\section*{Direct-injection efficiency of a hybrid readout pixel}

\subsection*{Pixel model and conventions}

A long-wave HgCdTe photodiode feeds the source of an n-channel MOSFET on the silicon readout chip. The cathode is tied to the source; the anode, gate and bulk are held at fixed potentials. Current $I$ is positive from drain to source and on through the diode from cathode to anode. The reverse bias $V>0$ is the source potential $V_S$ minus the anode potential.

The transistor is in subthreshold saturation, with a current that does not depend on the drain potential. With $U_T=kT/q$ and all transistor potentials referred to the bulk,
\begin{equation}
I_M=I_0\,e^{(V_P-V_S)/U_T},\qquad
g_s=-\frac{\partial I_M}{\partial V_S}=\frac{I}{U_T}=\frac{qI}{kT},
\label{eq:gs}
\end{equation}
where the fixed gate potential sets $V_P$. The model diode carries a photocurrent $I_L$ independent of bias, a saturation current $I_s$ and a shunt current:
\begin{equation}
I_D(V)=I_L+I_s\left(1-e^{-V/U_T}\right)+\frac{V}{R_{sh}}.
\label{eq:diode}
\end{equation}

The temperature is 77 K and the background photocurrent is $I_L=10$ nA. The assumed parameters are $V=50$ mV, $I_s=0.1$ nA, $R_{sh}=100$ M$\Omega$ and a constant capacitance $C=0.5$ pF from the source node to fixed potentials. The numerical results therefore belong to this model pixel. Equation (\ref{eq:diode}) gives $I=10.6$ nA, and equation (\ref{eq:gs}) gives $g_s=1.60$ $\mu$S.

\subsection*{Wrong attempt: static resistance}

\textbf{This derivation is wrong.} The diode carries $I$ at bias $V$, so it is assigned the resistance
\begin{equation}
R_{\mathrm{stat}}=\frac{V}{I}=4.72\ \mathrm{M}\Omega .
\label{eq:fault}
\end{equation}
A small signal current divides between the conductances $g_s$ and $1/R_{\mathrm{stat}}$. The injected fraction becomes
\begin{equation}
\eta_{\mathrm{wrong}}=\frac{g_sR_{\mathrm{stat}}}{1+g_sR_{\mathrm{stat}}}
=\frac{qV}{kT+qV}=0.883.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

The current has cancelled from equation (\ref{eq:wrong}), and no diode parameter remains. Test the expression on a diode with $I_s=0$ and $R_{sh}\to\infty$. Its current equals $I_L$ at every bias. In the steady state the capacitor carries no current, so Kirchhoff's current law requires $I_M=I_L$. Every change of photocurrent then passes through the transistor, and the efficiency must be 1. Equation (\ref{eq:wrong}) still gives 0.883 at the same bias.

\subsection*{The faulty line}

The fault is equation (\ref{eq:fault}). Current division applies here to small changes about the operating point. A voltage change $v$ alters the diode current by its slope times $v$, whereas $V/I$ is the ratio of the total voltage to the total current. The photocurrent contributes to $I$ but not to the slope.

\subsection*{The mended derivation}

Differentiating equation (\ref{eq:diode}) at fixed $I_L$ gives the dynamic resistance $R_d$:
\begin{equation}
\frac{1}{R_d}=\frac{dI_D}{dV}
=\frac{1}{R_{sh}}+\frac{I_s}{U_T}e^{-V/U_T},
\qquad R_d=99.9\ \mathrm{M}\Omega .
\label{eq:rd}
\end{equation}
Let the photocurrent change by a small amount $i$. The source potential changes by $v$ and the transistor current by $i_M=-g_sv$. Current balance at the source node reads
\begin{equation}
C\frac{dv}{dt}=i_M-i-\frac{v}{R_d}.
\label{eq:balance}
\end{equation}
For signals proportional to $e^{j\omega t}$, elimination of $v$ gives
\begin{equation}
\frac{i_M}{i}=\frac{g_s}{g_s+1/R_d+j\omega C}.
\label{eq:transfer}
\end{equation}
At $\omega\to0$ this becomes
\begin{equation}
\eta=\frac{g_sR_d}{1+g_sR_d}=0.994.
\label{eq:eta}
\end{equation}
The magnitude falls to $\eta/\sqrt2$ when $\omega C=g_s+1/R_d$, which sets the bandwidth
\begin{equation}
f_c=\frac{1+g_sR_d}{2\pi R_dC}.
\label{eq:bandwidth}
\end{equation}
For the ideal current source in the symptom test, $R_d\to\infty$ and $\eta\to1$, as required.

The efficiency can also be checked without linearizing. Raise $I_L$ by the fraction $\delta=0.01$ and let the source potential change by $xU_T$. The steady-state balance is
\begin{equation}
Ie^{-x}=(1+\delta)I_L+I_s\left(1-e^{-V/U_T-x}\right)+\frac{V+xU_T}{R_{sh}}.
\label{eq:nonlinear}
\end{equation}
Its numerical solution gives an injected fraction $I(e^{-x}-1)/(\delta I_L)=0.994$, in agreement with equation (\ref{eq:eta}).

\subsection*{Size of the error}

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Static, wrong & Dynamic, correct \\
\hline
Resistance (M$\Omega$) & 4.72 & 99.9 \\
$g_sR$ & 7.54 & 160 \\
Injected fraction & 0.883 & 0.994 \\
Fraction not injected & 0.117 & 0.00623 \\
Bandwidth (kHz) & 576 & 512 \\
\hline
\end{tabular}
\end{center}

The slip understates the efficiency by 11.1 percentage points and overstates the lost signal fraction by a factor of 18.8. It also overstates the bandwidth by a factor of 1.13. The two errors have opposite directions because equations (\ref{eq:eta}) and (\ref{eq:bandwidth}) give
\begin{equation}
\eta f_c=\frac{g_s}{2\pi C},
\label{eq:product}
\end{equation}
a product from which the diode resistance has cancelled.

The plot below shows the correct and wrong injected fractions against the reverse bias, with $T=77$ K, $I_L=10$ nA, $I_s=0.1$ nA and $R_{sh}=100$ M$\Omega$ held fixed. The correct fraction stays close to 1 over the whole range, while the wrong one starts from zero and climbs with bias. The error is therefore largest near zero bias and shrinks as the bias grows.

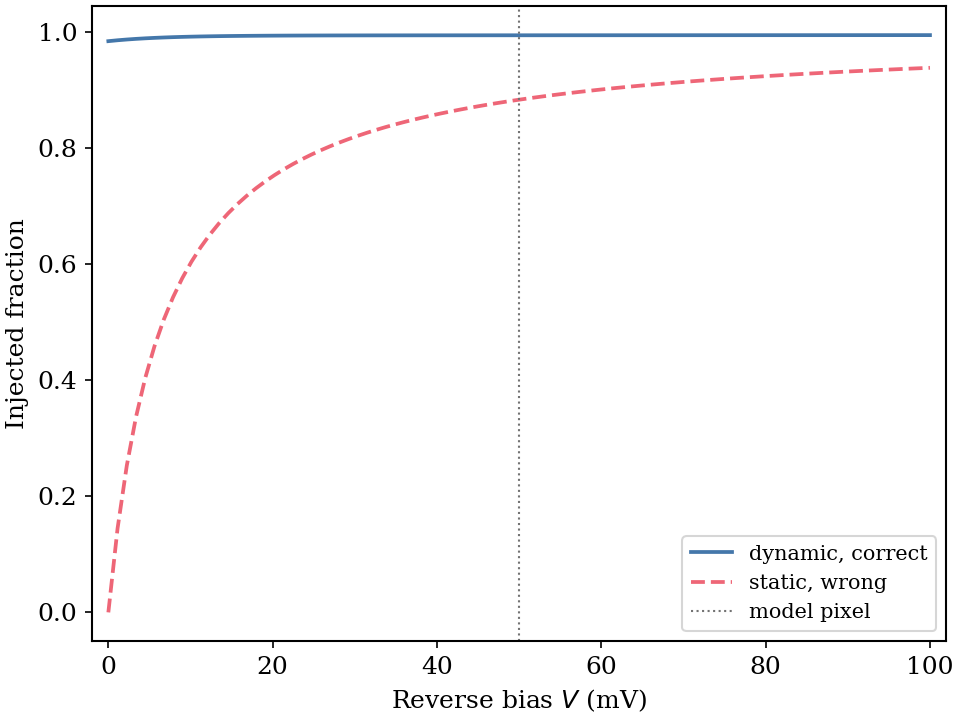

